Zeroth spectral moment of multipole-induced absorption

1. Conventions and result

Two molecules without a permanent dipole acquire one as a pair when the multipole field of each polarises the other. This page derives the integrated strength of the resulting absorption in two ways. Route 1 sums transition rates between quantum states. Route 2 combines causality with the static susceptibility of a classical gas. Section 5 evaluates the result for a model of N₂–N₂ pairs at 94 K, the setting of Titan's atmosphere, and section 6 sets out what each route assumes.

We use Gaussian units. The gas holds N identical molecules in a volume V, with number density n = N/V and temperature T, and β = 1/(kT). The symbol ω is an angular frequency. The absorption coefficient A(ω) is net of stimulated emission and refers to intensity, which falls as exp(−Az) along a path z. The zeroth moment is an integral over positive frequencies:

γ₀ = ∫₀^∞ A(ω)/ω² dω.   (1)

The multipole moment of order l of a linear molecule is Q_l = Σ e_a r_a^l P_l(cos θ_a). Here e_a are its charges, r_a their distances from the centre of mass, θ_a their polar angles from the molecular axis, and P_l is a Legendre polynomial. The quadrupole moment is Θ = Q₂. Angle brackets denote an average over uniformly distributed molecular orientations.

The first result concerns the dipole μ₁ that a linear 2^l-pole induces in a partner of isotropic polarisability α at distance R:

⟨μ₁²⟩ = (l + 1) α² Q_l² / R^(2l+4).   (2)

The second is the classical moment of a pure gas with pair distribution function g(R):

γ₀ = [8π³ (l + 1) n² α² Q_l² / (3ckT)] I_l,   I_l = ∫₀^∞ g(R) R^(−2l−2) dR.   (3)

For a quadrupolar gas, l = 2, this reads

γ₀ = [8π³ n² α² Θ² / (ckT)] ∫₀^∞ g(R) R⁻⁶ dR.   (4)

The third is the selection rule for l = 2: the molecule that supplies the quadrupole makes a transition with ΔJ = 0 or ±2, while the polarised molecule keeps its rotational state.

2. The model shared by both routes

P1. Each molecule is a rigid linear rotor carrying one point multipole Q_l, with l ≥ 2, and a point polarisability α. The polarisability is isotropic and follows the field instantaneously. The pair dipole is the multipole-induced dipole to first order in α.

P2. The pair potential U(R) is independent of the orientations. It vanishes at large R and is repulsive enough at small R for I_l to converge.

P3. The gas is in thermal equilibrium, and the absorption is taken to order n². Exchange symmetry between whole molecules is omitted. The number of distinct pairs is N(N − 1)/2, which is replaced by N²/2 for large N.

P4. The radiation is weak and uniform across a pair, and it couples to the pair dipole μ through the energy −μ·E.

P5. The pair dipole has no part that is constant in time.

P6. Translation and rotation are classical. Route 1 imposes this at its last step and route 2 when it averages over the ensemble.

Let the vector R point from molecule 1 to molecule 2, let e_R be its direction, and let u₁ and u₂ be unit vectors along the molecular axes. A molecule with axis u produces at displacement R the potential

φ(u, R) = Q_l P_l(u·e_R) / R^(l+1).   (5)

Its field is −∇φ, with the gradient taken with respect to R. Molecule 2 feels the field of molecule 1 at R, and molecule 1 feels that of molecule 2 at −R. Since φ has parity (−1)^l in R, its gradient has parity (−1)^(l+1), and

μ = μ₁ + μ₂,   μ₁ = −α ∇φ(u₁, R),   μ₂ = (−1)^l α ∇φ(u₂, R).   (6)

The subscript on each term names the molecule that supplies the multipole. Both routes start from (5) and (6), and neither uses an intermediate result of the other.

3. Route 1: transition rates and closure

The absorption coefficient

Let i and f label stationary states of one pair, with Boltzmann populations p_i and transition frequencies ω_fi = (E_f − E_i)/ħ. In a field E₀ cos ωt polarised along z, Fermi's golden rule gives the rate of the upward transition i → f as

(πE₀²/(2ħ²)) |⟨f|μ_z|i⟩|² δ(ω − ω_fi).

The downward transition has the same rate coefficient. The net number of upward transitions therefore carries the factor p_i − p_f = p_i [1 − exp(−βħω)], and each takes the energy ħω from the field. Because the gas is isotropic, |⟨f|μ_z|i⟩|² may be replaced in the sum over states by one third of |⟨f|μ|i⟩|², the sum over the three Cartesian components.

Define the spectral function of a pair, for both signs of ω, by

G(ω) = V Σ_i,f p_i |⟨f|μ|i⟩|² δ(ω − ω_fi).   (7)

The factor V offsets the probability, proportional to 1/V, that two given molecules are close together. The net power absorbed by one pair is then

(πωE₀²/(6ħV)) [1 − exp(−βħω)] G(ω).

At order n² the pairs absorb additively. Interference between two pairs that share a molecule involves three molecules and is of order n³, and separate pairs are uncorrelated and have zero mean dipole. The refractive index and the local field depart from their vacuum values at relative order n, so they too enter A at order n³.

We multiply the power by the number of pairs per unit volume, (N²/2)/V, and divide by the incident intensity cE₀²/(8π):

A(ω) = (2π²n²/(3ħc)) ω [1 − exp(−βħω)] G(ω).   (8)

The sum rule

Interchanging i and f in (7) gives the detailed-balance relation G(−ω) = exp(−βħω) G(ω). Let S be the integral of G over the whole frequency axis. By P5, G has no term proportional to δ(ω), so the negative half of the axis folds onto the positive half:

S = ∫₀^∞ [1 + exp(−βħω)] G(ω) dω.

Now eliminate G with (8). With x = βħω/2, the ratio of 1 + exp(−2x) to 1 − exp(−2x) is coth x, and therefore

∫₀^∞ [A(ω)/ω] coth x dω = 2π²n²S/(3ħc).

Multiplying both sides by βħ/2 gives

∫₀^∞ [A(ω)/ω²] x coth x dω = π²n²βS/(3c).   (9)

The remaining steps evaluate S.

Separating rotation from translation

By P2 the Hamiltonian is a sum of terms for the two rotors, the relative motion and the centre of mass. The dipole does not depend on the centre of mass, which drops out. The states are products |J₁M₁⟩|J₂M₂⟩|s⟩, where s runs over the bound and free states of relative motion. The rotor energies are E_J = hcB J(J + 1), with B the rotational constant as a wavenumber.

Introduce the spherical harmonics C_lm = √(4π/(2l + 1)) Y_lm. Their addition theorem is P_l(u·e_R) = Σ_m C_lm(u) C_lm*(e_R). It turns μ₁ into a sum of products of a rotational and a translational operator:

μ₁ = −αQ_l Σ_m C_lm(u₁) ∇F_m,   F_m = C_lm*(e_R)/R^(l+1).   (10)

Write a 3j symbol as (a b c; d e f), with the upper row first. The rotational matrix element is

⟨J′M′|C_lm|JM⟩ = (−1)^M′ √((2J + 1)(2J′ + 1)) (J′ l J; 0 0 0) (J′ l J; −M′ m M).

We multiply this by the complex conjugate of the element with m′ in place of m, sum over M′ and average over the 2J + 1 equally populated values of M. The orthogonality of the 3j symbols reduces the result to δ_mm′ w(J→J′)/(2l + 1), where

w(J→J′) = (2J′ + 1) (J′ l J; 0 0 0)².   (11)

The second orthogonality relation of the 3j symbols gives Σ_J′ w(J→J′) = 1 for every J. The numbers w are thus the fractions in which the strength of an initial level is shared among the final levels.

The operator μ₁ does not act on rotor 2, and μ₂ does not act on rotor 1. An interference term between them therefore requires both rotors to keep their states. It then contains the factor Σ_M ⟨JM|C_lm|JM⟩. Since Σ_M |Y_JM|² is independent of direction, this factor is proportional to the integral of C_lm over the sphere, which is zero for l ≥ 1. The interference vanishes, and μ₁ and μ₂ make equal contributions to G:

G(ω) = 2α²Q_l² Σ_J,J′ p_J w(J→J′) Φ(ω − ω_J′J).   (12)

Here p_J is the population of level J, nuclear-spin weight included, with Σ_J p_J = 1, and ω_J′J = (E_J′ − E_J)/ħ. The function Φ is the translational profile,

Φ(ω) = (V/(2l + 1)) Σ_m Σ_s,s′ p_s |⟨s′|∇F_m|s⟩|² δ(ω − ω_s′s).

According to (12), G is a sum of copies of one profile, each shifted to a rotational transition frequency.

The area of the profile

Integration over ω removes the delta function from Φ, and closure removes the sum over s′. What remains is a thermal average over the initial wavefunctions ψ_s:

∫ Φ dω = (1/(2l + 1)) ∫ g(R) Σ_m |∇F_m|² d³R,   g(R) = V Σ_s p_s |ψ_s(R)|².

This g is the quantum pair distribution function, normalised to 1 at large R.

The sum over m follows from Laplace's equation. Each F_m is harmonic for R > 0, so ∇²|F_m|² = 2|∇F_m|². The addition theorem at zero angle gives Σ_m |F_m|² = R^(−2l−2). For a power of R the Laplacian is ∇²R^(−p) = p(p − 1) R^(−p−2). With p = 2l + 2 these three relations give

Σ_m |∇F_m|² = (l + 1)(2l + 1) R^(−2l−4).   (13)

The orientation average of C_lm C_lm′* is δ_mm′/(2l + 1). Squaring (10), averaging and inserting (13) therefore gives ⟨μ₁²⟩ = (l + 1) α²Q_l²/R^(2l+4), which is (2).

Inserting (13) in the area of the profile gives ∫ Φ dω = 4π(l + 1) I_l. When (12) is integrated, the fractions w sum to 1 and so do the populations p_J, which leaves

S = 8π(l + 1) α²Q_l² I_l.   (14)

The moment and the selection rule

Equations (9) and (14) combine to the quantum sum rule

∫₀^∞ [A(ω)/ω²] x coth x dω = [8π³(l + 1) n²α²Q_l²/(3ckT)] I_l.   (15)

In the classical limit P6, x coth x tends to 1 and g(R) tends to exp(−βU(R)). The left side becomes γ₀, and (15) becomes (3). For l = 2 the factor l + 1 cancels the 3 in the denominator, which gives (4).

The 3j symbol in (11) vanishes unless J, l and J′ satisfy the triangle condition and J + l + J′ is even. For l = 2 the first condition limits |ΔJ| to 2, and the second removes ΔJ = ±1. The three remaining fractions are

w(J→J+2) = 3(J + 1)(J + 2) / [2(2J + 1)(2J + 3)],
w(J→J) = J(J + 1) / [(2J − 1)(2J + 3)],
w(J→J−2) = 3J(J − 1) / [2(2J − 1)(2J + 1)].   (16)

The middle fraction is zero for J = 0, so a molecule in that level supplies its quadrupole through the transition 0 → 2. The polarised molecule keeps J and M because its orientation does not appear in (10). For large J the three fractions tend to 3/8, 1/4 and 3/8.

4. Route 2: causality and the static susceptibility

The moment as a static response

Treat the gas as a linear dielectric, with fields varying as exp(−iωt) and permittivity ε = 1 + 4πχ. Split the susceptibility as χ = χ_∞ + χ_d(ω). The real constant χ_∞ is the instantaneous electronic response. The delayed part χ_d arises because the field acts on the pair dipoles and so changes the motion of the molecules. A single molecule has no permanent dipole, and a uniform field exerts no torque on an isotropic polarisability, so χ_d begins at order n².

A plane wave has the complex wavenumber (ω/c)√ε, and its intensity decays at twice the imaginary part of that wavenumber. Write √ε = n_r + iκ. The imaginary part of ε is 2n_r κ = 4πχ_d″, where χ_d″ is the imaginary part of χ_d. Hence A = 2ωκ/c = 4πωχ_d″/(c n_r). Since n_r = 1 + O(n), at order n² we have

A(ω) = 4πω χ_d″(ω)/c.   (17)

Causality means that the delayed polarisation depends on the field at earlier times:

P_d(t) = ∫₀^∞ K(τ) E(t − τ) dτ.

We take the real kernel K to be absolutely integrable. Its Fourier transform is χ_d, so that

χ_d(0) = ∫₀^∞ K(τ) dτ,   χ_d″(ω) = ∫₀^∞ K(τ) sin ωτ dτ.

Divide the second relation by ω and integrate over ω from 0 to an upper limit W. The integral of sin(ωτ)/ω is bounded uniformly in W and tends to π/2 for every τ > 0. The limit W → ∞ may therefore be taken inside the τ integral:

∫₀^∞ χ_d″(ω)/ω dω = (π/2) χ_d(0).

This is the Kramers–Kronig relation at zero frequency. Together with (17) it gives

γ₀ = (2π²/c) χ_d(0).   (18)

The moment is thus fixed by the response to a static field. We identify χ_d(0) with the equilibrium susceptibility at temperature T, which is the form that P5 takes in this route.

The polarisation in a static field

In a static field E along z, a pair has the additional energy −μ_z E. The electronic polarisation adds an energy quadratic in E. That term leaves the Boltzmann factor unchanged at first order in E, and the polarisation belonging to it is already counted in χ_∞.

In classical statistics the integrals over linear and angular momenta are independent of E and cancel on normalisation. At order n², the number of pairs per unit volume with separation in d³R is (n²/2) exp(−βU + βμ_z E) d³R, to be averaged over uniformly distributed axes. The factor 1/2 counts each pair once. With g(R) = exp(−βU(R)), the pair dipoles give the polarisation

P_d = (n²/2) ∫ g(R) ⟨μ_z exp(βμ_z E)⟩ d³R.

Expand the exponential to first order in E. The average of P_l(u·e_R) over u is zero, so the averaged potential (5) vanishes at every point, and so does its gradient. Thus ⟨μ₁⟩ = ⟨μ₂⟩ = 0, and there is no polarisation at zero field. In the linear term, integration over the directions of R makes the three Cartesian components equivalent, so μ_z² may be replaced by μ²/3:

χ_d(0) = (n²β/6) ∫ g(R) ⟨μ²⟩ d³R.   (19)

The mean squared field

Let θ be the angle between u₁ and e_R, and let ξ = cos θ. In spherical coordinates about the axis of molecule 1, the field of (5) has the two components

E_R = (l + 1) Q_l P_l(ξ)/R^(l+2),   E_θ = Q_l sin θ P_l′(ξ)/R^(l+2),   (20)

where the prime denotes the derivative with respect to ξ. The orientation average is half the integral over ξ from −1 to 1. The normalisation of the Legendre polynomials gives ⟨P_l²⟩ = 1/(2l + 1).

For the transverse component we use Legendre's equation, [(1 − ξ²)P_l′]′ = −l(l + 1)P_l. Multiply it by P_l and integrate by parts. The boundary term vanishes with 1 − ξ², which leaves ⟨(1 − ξ²)P_l′²⟩ = l(l + 1)/(2l + 1). Adding the two components gives

⟨E_R² + E_θ²⟩ = [(l + 1)² + l(l + 1)] Q_l² / [(2l + 1) R^(2l+4)] = (l + 1) Q_l²/R^(2l+4).   (21)

Multiplication by α² gives (2). For the quadrupole, the squared dipole before averaging is

μ₁² = (9/4) (1 − 2ξ² + 5ξ⁴) α²Θ²/R⁸.

With ⟨ξ²⟩ = 1/3 and ⟨ξ⁴⟩ = 1/5 its average is 3α²Θ²/R⁸, as (21) requires.

The moment

By P2 the two axes are independent at fixed R, so ⟨μ₁·μ₂⟩ = ⟨μ₁⟩·⟨μ₂⟩ = 0. The two molecules contribute equally, and ⟨μ²⟩ = 2(l + 1) α²Q_l²/R^(2l+4). This factor 2 cancels the factor 1/2 from the counting of pairs. With d³R = 4πR² dR, equation (19) becomes

χ_d(0) = (4π/3) (l + 1) n²βα²Q_l² I_l.   (22)

Multiplication by 2π²/c, as (18) prescribes, gives (3). For l = 2 we have χ_d(0) = 4πn²βα²Θ² I₂, and therefore γ₀ = 8π³n²α²Θ² I₂/(ckT), which is (4).

The classical form of the selection rule

For l = 2, write P₂(u·e_R) = e_R·q·e_R, with the symmetric traceless tensor q_ab = (3u_a u_b − δ_ab)/2. The dipole μ₁ is linear in the tensor q of molecule 1 and does not contain the axis of molecule 2. By P2 no torque acts during a collision, so u₁ turns in a plane at a constant angular velocity ω_r, independently of R(t).

Average the product q_ab(0) q_cd(t) over all orientations of the rotor's initial state at fixed ω_r. The result is an isotropic tensor that is symmetric and traceless in each index pair. These conditions fix it up to a scalar factor, which is proportional to

tr[q(0) q(t)] = (3/2) P₂(cos ω_r t).

The autocorrelation function of μ₁ is therefore a translational factor multiplied by

P₂(cos ω_r t) = 1/4 + (3/8) exp(2iω_r t) + (3/8) exp(−2iω_r t).   (23)

Rotation shifts the translational spectrum by 0 and ±2ω_r, with weights 1/4, 3/8 and 3/8. These are the large-J limits of (16).

To relate the shifts to quantum numbers, take ω_r = (1/ħ) dE_J/dJ at the midpoint J + 1 of the transition J → J + 2. Then ħω_r = hcB(2J + 3), and E_J+2 − E_J = hcB(4J + 6) = 2ħω_r, where E_J+2 is the energy of level J + 2. The shifts 0 and ±2ω_r thus correspond to ΔJ = 0 and ±2.

5. A model of N₂–N₂ pairs at 94 K

We take T = 94 K and n = 10²⁰ cm⁻³ as the conditions, and represent nitrogen by a model gas with the Lennard-Jones potential

U(R) = 4U₀ [(σ/R)¹² − (σ/R)⁶].

The assumed parameters are σ = 3.7 Å, U₀/k = 100 K, α = 1.7 Å³ and |Θ| = 1.5 debye Å. The sign of Θ does not enter (4). All numbers below belong to this model and are not properties of real nitrogen or of Titan.

Put b = 4βU₀ and y = (σ/R)⁶. The classical radial integral becomes

I₂ = (1/(6σ⁵)) ∫₀^∞ y^(−1/6) exp(−by² + by) dy.

Expanding exp(by) in powers of y and integrating term by term gives, with Γ the gamma function and j = 0, 1, 2, …,

σ⁵I₂ = (1/12) Σ_j Γ(j/2 + 5/12) b^(j/2 − 5/12)/j!.   (24)

For the model b = 4.26 and σ⁵I₂ = 0.446. Equation (4) then gives

γ₀ = 2.67 × 10⁻¹⁷ s/cm.

On the wavenumber scale ν = ω/(2πc), the moment is the pure number ∫₀^∞ A/ν² dν = 2πcγ₀ = 5.02 × 10⁻⁶. By (18), the absorption band contributes 4πχ_d(0) = 2cγ₀/π = 5.09 × 10⁻⁷ to the static permittivity.

The moment falls on warming, and faster than the factor 1/T in (4) alone would make it, because the attractive well gathers fewer close pairs at higher temperature. The figure shows γ₀ from (4) and (24) against T, with n = 10²⁰ cm⁻³ and σ, U₀, α and Θ held fixed, beside the pure 1/T law for hard spheres of diameter σ, for which I₂ = 1/(5σ⁵). At 94 K the Lennard-Jones moment is 2.2 times the hard-sphere value.

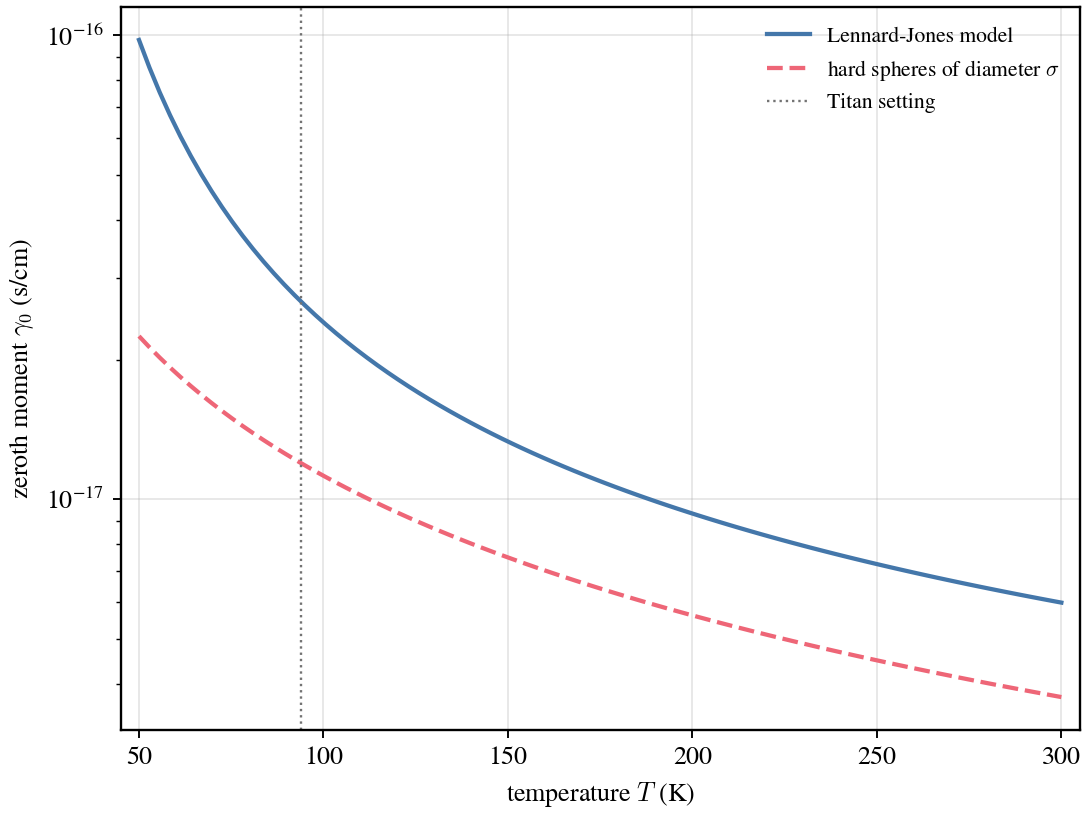

To divide the strength among the branches, we assume B = 2 cm⁻¹ and a ratio of 2 between the nuclear-spin weights of even and odd J. The population p_J is proportional to the spin weight times (2J + 1) exp(−βE_J). By (12), the share of S carried by a branch is Σ_J p_J w(J→J′):

ΔJ = +2: 0.484
ΔJ = 0: 0.260
ΔJ = −2: 0.256

The two shifted branches together carry 0.740, compared with the classical 3/4 of (23). At the centre of the model's line J = 6 → 8, x = 0.459. The weight that (15) gives to absorption at this frequency is larger than the weight in (1) by the factor x coth x = 1.07.

6. What each route assumes

Route 1

Route 1 assumes that the pair has stationary states with Boltzmann populations, and that the field drives transitions between them at the golden-rule rates. These premises, the additivity of pairs and the isotropy of the gas give (8). The form of the dipole and the isotropy of U are not used up to that point.

P5 enters when the frequency axis is folded. A term S₀δ(ω) in G would count in S, but it would produce no absorption, since the prefactor of G in (8) vanishes at ω = 0. In that case S in (9) would have to be replaced by S − S₀.

P1 and P2 enter with the product states and the expansion (10). They give the factorised spectrum (12), the selection rule and the fractions (16). The rotational populations sum to 1 in (14), so neither B nor the nuclear-spin weights affect the right side of (15).

P6 enters last and has two parts. The band must lie at frequencies with ħω ≪ 2kT, so that x coth x can be replaced by 1, and the quantum pair distribution must be replaced by exp(−βU). Without P6, the sum rule (15) still holds with the quantum g(R). Since x coth x ≥ 1 and A ≥ 0, its right side is then an upper bound on γ₀.

Route 2

Route 2 assumes a linear, causal response with an absolutely integrable kernel, and it uses the low density to set n_r to 1. These premises give (18). They involve no stationary states and no choice between classical and quantum statistics.

The next premise is that the zero-frequency limit of the dynamic response equals the equilibrium response at temperature T. It allows a Boltzmann average to stand for χ_d(0), and it takes the place of the absence of a δ(ω) term in route 1.

P6 enters in (19), where the momentum integrals cancel. The molecular mass and the moment of inertia disappear at that step, so the classical γ₀ is independent of both. No trajectory is needed to obtain (4).

P1 supplies the field (20). P2 allows g(R) to be taken outside the orientation average and removes the cross term between μ₁ and μ₂. For a potential that depends on the orientations, (19) holds with exp(−βU) inside the angle brackets, and the uniform average (21) can no longer be substituted in it. P2 is used once more at the end of section 4, where torque-free rotation gives the shifts 0 and ±2ω_r. That argument yields the classical weights (23), while the J-dependent fractions (16) come from route 1.

Range of validity

The routes reach the prefactor by separate arguments, the golden rule with closure in one case and causality with a Boltzmann average in the other. They also obtain the factor l + 1 separately, from Laplace's equation in (13) and from the Legendre integrals in (21). Both rest on the dipole (6) and on the same premises, so their agreement checks the derivation within that model. Equation (4) holds under P1 to P6: for the order-n² absorption of a classical equilibrium gas of rigid linear quadrupoles with isotropic polarisability and an isotropic pair potential, in a weak field, with the dipole taken to first order in α and having no part constant in time.